# Saturation voltage and current when the gate also sets the mobility

**Lecturer:** Take a silicon n-channel MOSFET with $L$ = 0.5 µm, an oxide thickness $t_{ox}$ = 10 nm and $V_g$ = 3.3 V. Source and body are grounded. Let $E$ be the magnitude of the field along the channel, $V(x)$ the channel potential, running from 0 at the source to $V_d$ at the drain, and $V_{gt}=V_g-V_t$. We work with the piecewise velocity model of Sodini, Ko and Moll, on these premises:

- The inversion charge per area has magnitude $Q=C_{ox}(V_{gt}-mV)$ with a constant body factor $m$.
- The current is drift current, the same at every $x$.
- The electron speed is
$$v=\frac{\mu E}{1+E/E_{sat}}\ \ (E\le E_{sat}),\qquad v=v_{sat}\ \ (E>E_{sat}).$$
- $v_{sat}$ does not depend on the gate voltage.
- Beyond the saturation voltage $V_{dsat}$ the current keeps the value it has there. The velocity-saturated stretch at the drain is given zero length.

**Student:** And the mobility?

**Lecturer:** It falls with the field $E_\perp$ normal to the surface. We evaluate that field at the source and use one mobility for the whole channel:
$$\mu=\frac{\mu_{low}}{1+E_\perp/E_c},\qquad E_\perp=\frac{C_{ox}}{\varepsilon_{Si}}\left(V_b+\frac{V_{gt}}{2}\right).$$
Here $V_b$ is the depletion charge per area divided by $C_{ox}$. By Gauss's law, an electron sheet with inversion charge $q$ beneath it feels the normal field $(C_{ox}V_b+q)/\varepsilon_{Si}$. Averaging over $q$ from 0 to $C_{ox}V_{gt}$ produces the half.

| Quantity | Value | Status |
|---|---|---|
| relative permittivity of Si | 11.7 | compiled value, 300 K, Ioffe Institute |
| relative permittivity of the oxide | 3.9 | assumed |
| $V_t$ | 0.6 V | assumed |
| $m$ | 1.3 | assumed |
| $V_b$ | 0.5 V | assumed |
| $\mu_{low}$ | 800 cm²/(V s) | assumed |
| $E_c$ | 50 V/µm | assumed |
| $v_{sat}$ | 8 × 10⁶ cm/s | assumed |

The currents and voltages we compute therefore belong to this model transistor.

## Wrong attempt: one saturation field for every gate voltage

**Lecturer:** Put your attempt on the board. We label it **wrong** from the start: its saturation voltage and current are not to be used.

**Student:** I still think it is fine, but here it is.

**W1.** At threshold, $V_{gt}=0$, the mobility is $\mu_t$ = 600 cm²/(V s). The two pieces of the velocity law meet if $\mu_tE_t/2=v_{sat}$, so the saturation field is $E_t=2v_{sat}/\mu_t$ = 2.67 V/µm.

**W2.** This field is a constant of silicon, so I keep $E_{sat}=E_t$ at every gate voltage.

**W3.** Below saturation, integrating the current along the channel gives
$$I_d=\frac{W\mu C_{ox}\left(V_{gt}-\tfrac{m}{2}V_d\right)V_d}{L+V_d/E_t}.$$
I use the mobility at the actual gate voltage here, $\mu$ = 358 cm²/(V s), because the gate field lowers it.

**W4.** For saturation I matched the currents once, with $\mu_t$, and found
$$V_{dsat}=\frac{E_tLV_{gt}}{V_{gt}+mE_tL},\qquad I_{dsat}=\frac{WC_{ox}v_{sat}V_{gt}^2}{V_{gt}+mE_tL}.$$
At $V_g$ = 3.3 V that makes $V_{dsat}$ = 0.812 V and $I_{dsat}/W$ = 454 A/m. **(Wrong answer.)**

## The symptom

**Lecturer:** Approach your $V_{dsat}$ from below. What does W3 give there?

**Student:** 271 A/m. And W4 says 454 A/m. So the current jumps upward at $V_{dsat}$. Could that be rounding?

**Lecturer:** No. Your match in W4 holds when W3 contains $\mu_t$. You then replaced $\mu_t$ by $\mu$ in W3 and left everything else alone, so the current from below is multiplied by $\mu/\mu_t$ = 0.597. That is the ratio of your two currents.

**Student:** Perhaps the real curve has a jump.

**Lecturer:** Look at the speed at the drain. With your constants, the lower piece of the velocity law ends at $\mu E_t/2$ = 4.78 × 10⁶ cm/s, while the upper piece starts at $v_{sat}$ = 8 × 10⁶ cm/s. You have a velocity law with a step in it. The current inherits that step.

## The faulty line

**Student:** Then which line is wrong? W1 is only algebra.

**Lecturer:** W1 is correct at threshold. The faulty line is W2. Continuity of the speed requires
$$\frac{\mu E_{sat}}{2}=v_{sat}\quad\Longrightarrow\quad E_{sat}=\frac{2v_{sat}}{\mu}.$$
With $v_{sat}$ fixed and $\mu$ dependent on the gate voltage, $E_{sat}$ must depend on it too.

**Student:** But the gate does not turn silicon into another material.

**Lecturer:** It need not. In this model $E_{sat}$ is the field at which a curve of initial slope $\mu$ arrives at the height $v_{sat}$. A smaller slope needs a larger field to arrive there. The normal field at our gate voltage is 61.7 V/µm, compared with 16.7 V/µm at threshold, and the slope has dropped accordingly.

## The mended derivation

**Student:** Then redo it with the right $E_{sat}$, and don't skip the match.

**Lecturer:** Fix $V_g$. This fixes $\mu$ and $E_{sat}=2v_{sat}/\mu$ for the whole channel. Below saturation, $I_d=WQv$ reads
$$I_d\left(1+\frac{E}{E_{sat}}\right)=W\mu C_{ox}(V_{gt}-mV)E.$$
Since $E\,dx=dV$, integration from source to drain gives
$$I_d\left(L+\frac{V_d}{E_{sat}}\right)=W\mu C_{ox}\left(V_{gt}-\frac m2V_d\right)V_d .$$

**Student:** Why should saturation begin at the drain?

**Lecturer:** The product $Qv$ is the same everywhere and $Q$ falls toward the drain, so $v$ rises toward the drain. On the lower piece $v$ grows with $E$, hence $E$ is largest at the drain end and reaches $E_{sat}$ there first. At that moment the drain end carries
$$I_{dsat}=WC_{ox}(V_{gt}-mV_{dsat})v_{sat},\qquad v_{sat}=\frac{\mu E_{sat}}2 .$$
Set this equal to the integrated current at $V_d=V_{dsat}$ and cancel $WC_{ox}\mu E_{sat}$:
$$2\left(V_{gt}-\frac m2V_{dsat}\right)V_{dsat}=(E_{sat}L+V_{dsat})(V_{gt}-mV_{dsat}).$$
Both sides contain $-mV_{dsat}^2$. It drops out and leaves a linear equation,
$$V_{dsat}(V_{gt}+mE_{sat}L)=E_{sat}LV_{gt}.$$
Therefore
$$\boxed{V_{dsat}=\frac{E_{sat}LV_{gt}}{V_{gt}+mE_{sat}L},\qquad I_{dsat}=\frac{WC_{ox}v_{sat}V_{gt}^2}{V_{gt}+mE_{sat}L},\qquad E_{sat}=\frac{2v_{sat}}{\mu(V_g)}}$$
The current follows by inserting $V_{dsat}$ into $V_{gt}-mV_{dsat}=V_{gt}^2/(V_{gt}+mE_{sat}L)$.

**Student:** The first two formulas look like mine.

**Lecturer:** They have the same form. The third belongs to the result as much as the other two. Check the limits at fixed $V_g$. For $mE_{sat}L\gg V_{gt}$,
$$I_{dsat}\to\frac{WC_{ox}v_{sat}V_{gt}^2}{mE_{sat}L}=\frac{W\mu C_{ox}V_{gt}^2}{2mL},$$
the square law with the mobility at that gate voltage. Your version would have put $\mu_t$ there. For $mE_{sat}L\ll V_{gt}$, the current tends to $WC_{ox}v_{sat}V_{gt}$.

## The size of the error

**Student:** How far off was I?

**Lecturer:** At $V_g$ = 3.3 V:

| Quantity | Wrong attempt | Mended |
|---|---|---|
| $E_{sat}$ (V/µm) | 2.67 | 4.47 |
| $V_{dsat}$ (V) | 0.812 | 1.08 |
| $I_{dsat}/W$ (A/m) | 454 | 359 |

Your saturation voltage is too low by 25 % and your current too high by 26 %.

Steps W3 and W4, joined at your $V_{dsat}$, give the wrong curve of $I_d/W$ against $V_d$, plotted here with the mended one for $V_g$ = 3.3 V and $L$ = 0.5 µm. Your current jumps upward where the two steps meet. The mended current reaches its plateau without a jump, at a higher drain voltage, and the plateau lies lower than yours.

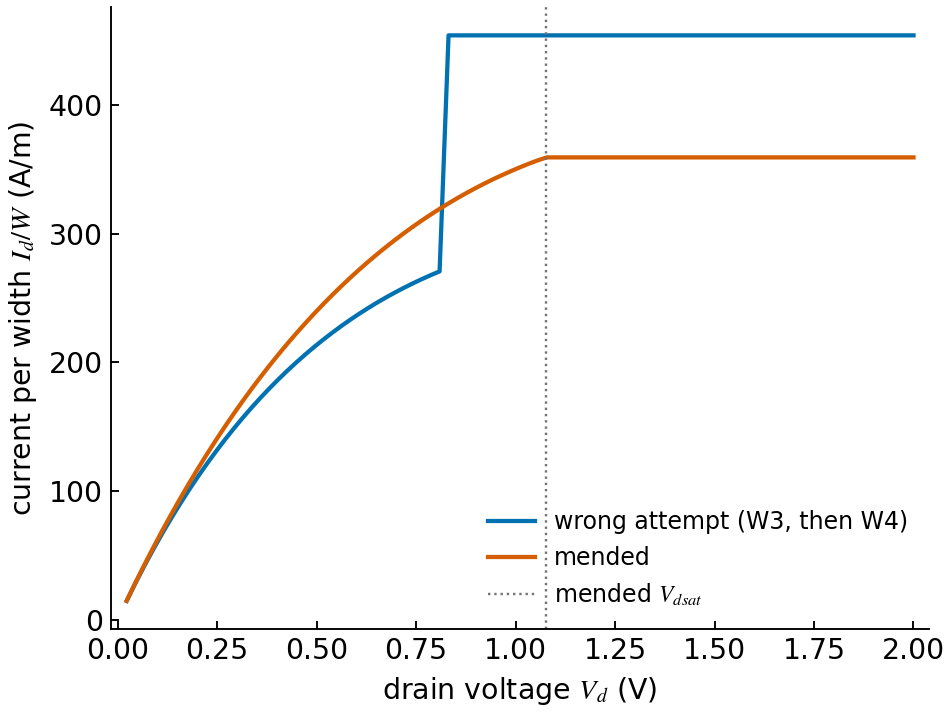

**Student:** That seems backwards. The correct transistor has the higher saturation voltage, yet it carries less current?

**Lecturer:** At saturation the electrons leave the channel at $v_{sat}$ in both calculations. What differs is the charge left at the drain end, $C_{ox}(V_{gt}-mV_{dsat})$. A higher $V_{dsat}$ leaves less of it.

**Student:** Still, once the speed saturates, the mobility should not matter.

**Lecturer:** Divide the two currents:
$$\frac{I_{wrong}}{I_{dsat}}=\frac{V_{gt}+mE_{sat}L}{V_{gt}+mE_tL}.$$
At fixed gate voltage this tends to 1 as $L\to0$, and there your objection holds. As $L\to\infty$ it tends to $E_{sat}/E_t=\mu_t/\mu$ = 1.68. Our transistor lies between, with a ratio of 1.26.

**Student:** Then I'll keep a constant but choose it well. I take the mended $E_{sat}$ at 3.3 V and use it everywhere.

**Lecturer:** Try it at $V_g$ = 1.8 V. The mobility is higher there, so the proper saturation field is 3.47 V/µm. Your new constant gives $I_{dsat}/W$ = 96.9 A/m instead of 115 A/m, too low by 16 %. The error has changed sign.

**Student:** So I need a new $E_{sat}$ for each gate voltage. Is there at least a closed formula?

**Lecturer:** For our mobility law, yes. Since $1/\mu$ is linear in $E_\perp$, and $E_\perp$ is linear in $V_{gt}$,
$$E_{sat}=E_t+sV_{gt},\qquad s=\frac{v_{sat}C_{ox}}{\mu_{low}\,\varepsilon_{Si}E_c}.$$
Insert this into the current:
$$I_{dsat}=\frac{WC_{ox}v_{sat}V_{gt}^2}{(1+msL)V_{gt}+mE_tL}.$$

**Student:** Then with enough gate voltage I reach $WC_{ox}v_{sat}V_{gt}$ after all.

**Lecturer:** With a constant $E_{sat}$ you would approach it. Here, let $V_{gt}$ grow at fixed $L$:
$$\frac{I_{dsat}}{WC_{ox}v_{sat}V_{gt}}\to\frac1{1+msL}.$$
For our length that is 0.698. Raising the gate voltage also raises $E_{sat}$, so the term $mE_{sat}L$ keeps pace with $V_{gt}$. Within these premises, shortening the channel at fixed $V_g$ brings the ratio to 1; raising the gate voltage at fixed $L$ does not.